Dear colleague,

A brittle oxide of thickness $h$ and tensile strength $S$, dragged by a flowing metal through an interfacial shear stress limited to $k$, breaks until its fragments lie between $hS/k$ and $2hS/k$ in length. I derive this for you in seven problems, each followed by its solution. The last one applies it to alumina on an aluminium wire.

## Premises and conventions

The result holds under these five premises.

1. The oxide is a strip of uniform thickness $h$ and initial length $L_0$ along $x$. It is a membrane: its stress $\sigma(x)$, positive in tension, is uniform through the thickness, and it has no bending stiffness. Along the other direction in the surface nothing varies and there is no strain.
2. The oxide starts unstressed and is linear elastic, with a small strain $\sigma/E'$, where $E'$ is its plane-strain modulus. It cracks where $\sigma$ reaches $S$, which is the same at every point. In this model a normal pressure enters neither its strain nor its strength.
3. A crack runs through the whole thickness and straight across the strip, at right angles to $x$. Open cracks and the ends of the strip carry no force. Cracks form one at a time and open quasi-statically.
4. The metal is stretched uniformly along $x$ by an imposed strain $e$ that grows from zero. The oxide does not alter this stretch, and any mismatch is taken up as slip in an interface layer of vanishing thickness.
5. The interface sticks while its shear stress is below a constant $k$ in magnitude, and it slips at $k$. The oxide stays on the metal while it slips, and its outer face carries no shear.

I write $\tau(x)$ for the force per unit area that the metal exerts on the oxide, positive along $+x$. The slip $s(x)$ is the displacement of the metal minus that of the oxide. Premise 5 then says that $|\tau|\le k$ everywhere, with $\tau=+k$ where $s$ is increasing and $\tau=-k$ where $s$ is decreasing. Fragment lengths refer to the unstressed oxide.

## Problem 1. How much stress can the interface put into a fragment?

A fragment occupies $0\le x\le L$. Find an upper bound on its stress that does not depend on the loading history, and find where a crack can form.

**Solution.** Take a slice of length $dx$ and unit width. The neighbouring oxide pulls on it with the net force $h[\sigma(x+dx)-\sigma(x)]$, and the metal adds $\tau\,dx$. The sum vanishes, so

$$h\,\frac{d\sigma}{dx}=-\tau,\qquad \sigma(0)=\sigma(L)=0. \tag{1}$$

Since $|\tau|\le k$, the slope of $\sigma$ cannot exceed $k/h$ in magnitude. Integrating from the left edge gives $\sigma\le kx/h$, and integrating from the right edge gives $\sigma\le k(L-x)/h$. Both hold at once:

$$\sigma(x)\le\frac{k}{h}\min(x,\;L-x)\le\frac{kL}{2h}. \tag{2}$$

To build up the stress $S$ from a free edge, the interface therefore needs at least the distance

$$\lambda=\frac{hS}{k}. \tag{3}$$

You can draw two conclusions from (2). No crack forms closer than $\lambda$ to a free edge, and a fragment shorter than $2\lambda$ cannot crack at all, however far the metal flows. It remains to show that a longer fragment does reach $S$, and for that we need the stress itself.

## Problem 2. What stress does the fragment carry?

An initially unstressed fragment of length $L$ lies on metal whose strain $e$ grows from zero. Find $\sigma(x)$ before any crack forms, and check the solution against the slip law.

**Solution.** The gradient of the slip is the difference of the two strains:

$$\frac{ds}{dx}=e-\frac{\sigma}{E'}. \tag{4}$$

Where the interface has stuck from the start, $s=0$ and $\sigma=E'e$. This stress is uniform, so (1) gives $\tau=0$ there. It cannot extend to the edges, where $\sigma$ vanishes, so each edge has a zone of slip.

At the left edge I try $\tau=-k$, which by (1) gives $\sigma=kx/h$. This meets the stuck value $E'e$ at the distance

$$a=\frac{hE'e}{k}.$$

Suppose first that $a<L/2$. Integrating (4) with $s(a)=0$ gives, for $0\le x\le a$,

$$s=-\frac{k\,(a-x)^2}{2hE'},\qquad \frac{\partial s}{\partial e}=-(a-x).$$

The slip decreases as the strain grows, which is what $\tau=-k$ requires. The right edge is the mirror image, with $\tau=+k$ and increasing slip. The stress profile is a trapezoid with two ramps of length $a$ and a plateau between them.

When $a$ reaches $L/2$ the ramps meet and the profile becomes a triangle. From then on the midpoint is the one point that does not slip. Integrating (4) with $s(L/2)=0$ gives, on the left half,

$$s=e\left(x-\frac L2\right)-\frac{k}{2hE'}\left(x^2-\frac{L^2}{4}\right),\qquad \frac{\partial s}{\partial e}=x-\frac L2.$$

The slip rate is again negative, so the slip law is still obeyed. One formula covers both stages:

$$\sigma(x)=\min\left(E'e,\;\frac{kx}{h},\;\frac{k(L-x)}{h}\right). \tag{5}$$

The peak stress is the smaller of $E'e$ and $kL/2h$. It first rises with the strain and then stays at the bound (2). Once the profile is triangular, further stretching of the metal adds slip and no stress.

## Problem 3. Where does the breaking stop?

The strip has $L_0\ge2\lambda$. Find the strain at which it first cracks, show that (5) remains valid for the pieces, and find the range of the final lengths.

**Solution.** For this strip $kL_0/2h\ge S$, so the peak of (5) reaches $S$ when the strain reaches

$$e_c=\frac{S}{E'}. \tag{6}$$

At that strain $a=\lambda$, and the stress equals $S$ on the whole interval $\lambda\le x\le L_0-\lambda$. Hold the strain at $e_c$ and let a crack form at some point $x=b$ of this interval.

To follow the unloading, let the stress $\sigma_b$ carried across the new crack fall gradually from $S$ to zero. On the left piece I try

$$\sigma(x)=\min\left(S,\;\frac{kx}{h},\;\sigma_b+\frac{k(b-x)}{h}\right).$$

As $\sigma_b$ falls, the stress drops in an interval that adjoins the crack and is unchanged elsewhere. In that interval the slope is $-k/h$, so $\tau=+k$. At fixed $e$, equation (4) relates the increments of slip and stress by

$$\frac{d(\delta s)}{dx}=-\frac{\delta\sigma}{E'}.$$

The right side is positive in the interval, and $\delta s$ vanishes at its inner end. Hence $\delta s>0$ within it, as $\tau=+k$ requires. The rest of the piece does not slip, and it has $|\tau|\le k$. The trial profile thus obeys the slip law at every stage, and at $\sigma_b=0$ it is (5) with $L$ replaced by $b$. The right piece follows by reflection.

The argument can now be repeated on each piece. Any piece with $L\ge2\lambda$ contains a point at the stress $S$ and breaks again. By Problem 1, both of its parts are at least $\lambda$ long. There can be no more than $L_0/\lambda$ such parts, so the process ends after a finite number of cracks, and it ends when every piece is shorter than $2\lambda$. The final lengths satisfy

$$\boxed{\;\frac{hS}{k}\le L<\frac{2hS}{k}\;} \tag{7}$$

All of this happens at the strain $e_c$, and by (2) no later stretching adds a crack. The modulus $E'$ sets the strain at which the oxide breaks, but it does not enter the lengths.

You can also read (7) backwards. If the shortest and longest fragments of a broken strip have the lengths $L_{\min}$ and $L_{\max}$, then

$$\frac{L_{\max}}{2}<\lambda\le L_{\min},\qquad \frac{hS}{L_{\min}}\le k<\frac{2hS}{L_{\max}}. \tag{8}$$

The lengths constrain the combination $hS/k$, so you need $h$ and $S$ separately to obtain $k$. A ratio $L_{\max}/L_{\min}$ of 2 or more contradicts (7) and shows that at least one premise is violated.

## Problem 4. Where in the window do the lengths fall?

The premises leave open which point of a plateau cracks. Find the final length (a) if every piece breaks at its midpoint, and the mean final length (b) if each new crack falls with uniform probability on the points that are at the stress $S$.

**Solution.** (a) Halving continues as long as the pieces are at least $2\lambda$ long. It ends with equal fragments of length

$$L=\frac{L_0}{2^n},\qquad n=\left\lfloor\log_2\frac{L_0}{\lambda}\right\rfloor, \tag{9}$$

where the brackets denote the integer part. Any length in the window (7) is obtained from a suitable $L_0$. Neither bound can therefore be tightened without a further premise.

(b) Centre a segment of length $\lambda$ on each crack. A new crack is allowed where it is at least $\lambda$ from every earlier crack and from both ends. This is the condition that its segment overlaps no earlier segment and lies between $\lambda/2$ and $L_0-\lambda/2$. Cracking is thus the same process as placing equal segments one after another, uniformly at random and without overlap, until no more fit.

Rényi's parking theorem applies to this process. It states that, as the interval grows long compared with a segment, the expected covered fraction tends to

$$c=\int_0^\infty\exp\left(-2\int_0^t\frac{1-e^{-v}}{v}\,dv\right)dt,$$

where the $e$ in the inner integral is the base of natural logarithms. The value is $c$ = 0.7476. A long strip then has on average $cL_0/\lambda$ fragments, to leading order in $L_0/\lambda$. I define the mean length $\bar L$ as $L_0$ divided by the expected number of fragments, so that for a long strip

$$\bar L=\frac{\lambda}{c}=\frac{hS}{c\,k}. \tag{10}$$

This is 1.338 times $\lambda$, which is below the middle of the window.

You can check the constant on a short strip. Let $N(\ell)$ be the expected number of fragments from a strip of length $\ell\lambda$, so that $N=1$ for $1\le\ell<2$. For $\ell>2$ the first crack is uniform between $1$ and $\ell-1$ in units of $\lambda$. The two pieces contribute equally on average, which gives

$$N(\ell)=\frac{2}{\ell-2}\int_1^{\ell-1}N(v)\,dv.$$

Step by step, $N=2$ for $2\le\ell\le3$, then $N=4-2/(\ell-2)$ for $3\le\ell\le4$, and then $N(5)=(14-4\ln2)/3$. The ratio $N(5)/5$ is 0.7485, which differs from $c$ by 0.12 %.

## Problem 5. How much metal does further flow uncover?

The metal goes on flowing until its length is $\Lambda L_0$, where the stretch $\Lambda=1+e$ exceeds $1+e_c$ and need not be close to 1. Find the bare fraction $f$ of the stretched length and the mean gap per fragment.

**Solution.** Each final fragment has $L<2\lambda$, so its profile is already triangular at $e_c$. This profile persists at large stretch. A fragment under constant stress moves as a rigid body, while the velocity of the metal is linear in position. The relative velocity therefore changes sign at one point, with $\tau=-k$ to its left and $\tau=+k$ to its right. The net force on the fragment vanishes when that point is the midpoint, and (1) then returns the same triangle.

The elastic elongation of a fragment is the area of the triangle divided by $E'$:

$$\Delta L=\int_0^L\frac{\sigma}{E'}\,dx=\frac{kL^2}{4hE'}=\frac{e_c L^2}{4\lambda}.$$

By (7), the mean strain $\Delta L/L$ of every fragment is at least $e_c/4$ and less than $e_c/2$. The unstressed lengths add up to $L_0$, so the oxide covers a length between $(1+e_c/4)L_0$ and $(1+e_c/2)L_0$. Dividing by $\Lambda L_0$ and subtracting from 1 gives

$$1-\frac{1+e_c/2}{\Lambda}<f\le1-\frac{1+e_c/4}{\Lambda}. \tag{11}$$

The bare length $f\Lambda L_0$ is shared among $L_0/\bar L$ fragments. The mean gap per fragment, $\bar g=f\Lambda\bar L$, thus obeys

$$\left(\Lambda-1-\frac{e_c}{2}\right)\bar L<\bar g\le\left(\Lambda-1-\frac{e_c}{4}\right)\bar L. \tag{12}$$

The bounds (11) contain neither $h$ nor $k$. Within them, the stretch sets how much metal is uncovered, and $hS/k$ sets how finely that bare length is divided.

## Problem 6. How far does the surface of a flattened wire stretch?

A round wire of diameter $D$ is pressed to a height $H$ between a flat tool and a flat pad, both frictionless. Assume that it does not lengthen along its axis and that its cross-section keeps its area. Assume also that the section becomes a rectangle of width $w$ and height $H$, capped on both sides by half discs, and that its perimeter stretches uniformly. Find $w$, the stretch $\Lambda$, and the height at which the oxide breaks.

**Solution.** Conservation of area reads $wH+\pi H^2/4=\pi D^2/4$. The new perimeter is $2w+\pi H$ and the old one is $\pi D$, so

$$w=\frac{\pi(D^2-H^2)}{4H},\qquad \Lambda=\frac{D^2+H^2}{2DH}. \tag{13}$$

The strain $\Lambda-1=(D-H)^2/2DH$ grows steadily as $H$ falls below $D$, as premise 4 requires.

Now let $x$ be the arc length around the section. The turning of the membrane tension along a curved surface gives a force normal to that surface, so the tangential balance keeps the form (1). The oxide starts as a closed ring without edges and sticks everywhere, with $\sigma=E'e$. Its first crack, at $e_c$, turns it into a strip of length $L_0=\pi D$, to which Problem 3 applies. The cracks run parallel to the wire axis, and the fragment lengths are measured around the wire.

Setting $\Lambda=1+e_c$ in (13) gives a quadratic equation for the height. Its root below $D$ is

$$H_c=D\left[1+e_c-\sqrt{(1+e_c)^2-1}\right]. \tag{14}$$

## Problem 7. Alumina on a 300 µm aluminium wire

A wire of diameter 300 µm is pressed at room temperature to a height of 180 µm, in the manner of Problem 6. Represent its alumina skin by a model oxide with the assumed values $h$ = 5 nm, $S$ = 2 GPa and $E'$ = 200 GPa. Represent the aluminium by an isotropic, perfectly plastic von Mises metal with an assumed tensile yield stress $Y$ = 60 MPa. For its elasticity use the compiled room-temperature constants listed by Blaschke: $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa. The results rest on the assumed values and belong to this model.

(a) Show that the metal yields before the oxide cracks. (b) Find the fragment lengths if the interface is as strong as the metal allows. (c) Describe the face that lies against the pad. (d) Find what made-up readings of 400 nm for the shortest fragment and 700 nm for the longest would tell you about $k$.

**Solution.** (a) I take the isotropic bulk and shear moduli to be the Voigt averages

$$B=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

Young's modulus is then $E_m=9BG/(3B+G)$, or 70.7 GPa, and Poisson's ratio is $\nu=E_m/2G-1$, or 0.345.

Consider an elastic surface element of the metal with no normal stress and no axial strain. It carries the stress $\sigma_m=E_me/(1-\nu^2)$ along $x$ and $\nu\sigma_m$ along the axis. Its von Mises stress is $\sigma_m\sqrt{1-\nu+\nu^2}$, which reaches $Y$ at the strain

$$e_Y=\frac{Y(1-\nu^2)}{E_m\sqrt{1-\nu+\nu^2}}.$$

This gives $e_Y$ = 0.0850 %, whereas (6) gives the larger value $e_c$ = 1 %. The metal of the model is already flowing when its oxide breaks.

(b) The largest shear stress on any plane in the metal is half the difference of the extreme principal stresses. At a given von Mises stress this difference is greatest when the third principal stress lies midway between the other two, and at yield the shear stress is then $Y/\sqrt3$. The strongest interface the metal allows thus has $k=Y/\sqrt3$, which is 34.6 MPa.

From (3), $\lambda$ is 289 nm, or 58 times the oxide thickness. By (7), **the fragments are between 289 nm and 577 nm long.** A weaker interface raises both bounds in proportion to $1/k$.

Where between these bounds do the fragments fall as the interface weakens? The figure shows the window (7) against $k$ for the 300 µm wire, with $h$ = 5 nm and $S$ = 2 GPa held fixed and a vertical line at the largest $k$ the metal allows. The mean length (10) for random cracks stays at 1.338 times the lower bound, whereas the length (9) for midpoint cracks stays constant until it meets the lower bound and then doubles, so that it sweeps the whole window.

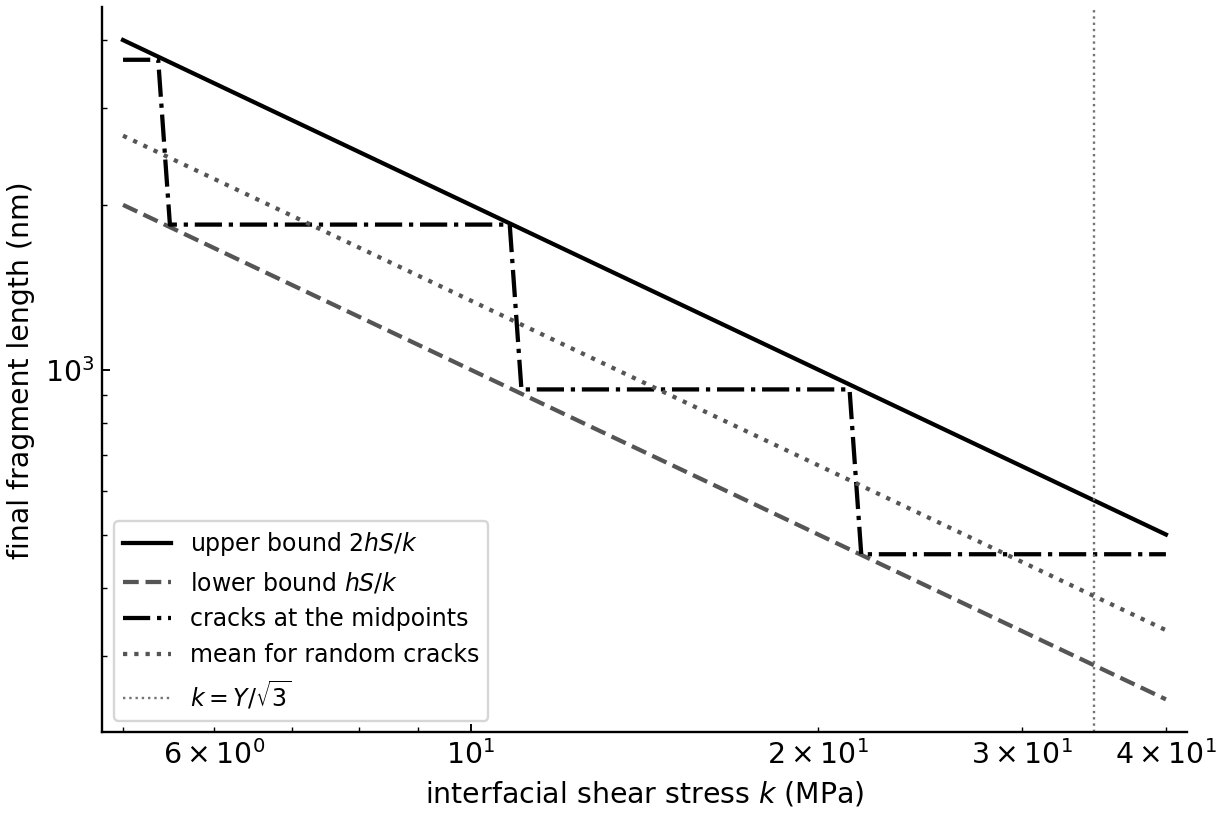

The circumference is 942 µm, or 3260 times $\lambda$. With cracks at the midpoints, (9) gives 11 rounds of halving and a common length of 460 nm. With random cracks, the long-strip formula (10) gives a mean length of 386 nm.

(c) By (14) the oxide breaks when the wire has been pressed to a height of 260 µm. The final height is lower, so the breaking is complete. At the final height (13) gives a stretch of 1.133 and a flat face of width 251 µm.

With random cracks, the number of fragments across this face is on average $w/(\Lambda\bar L)$, or 574. By (11), between 11.3 % and 11.5 % of the face is bare metal. By (12), the mean gap between fragments lies between 49.6 nm and 50.5 nm.

(d) The ratio of the two readings is 1.75, which is below 2 and so compatible with (7). By (8), they place $\lambda$ between 350 nm and 400 nm. With the assumed thickness and strength of the oxide, $k$ lies between 25 MPa and 28.6 MPa. You would conclude that the interface on this wire slips at a stress below the 34.6 MPa that the model metal can carry in shear.

Yours sincerely,

A colleague in theory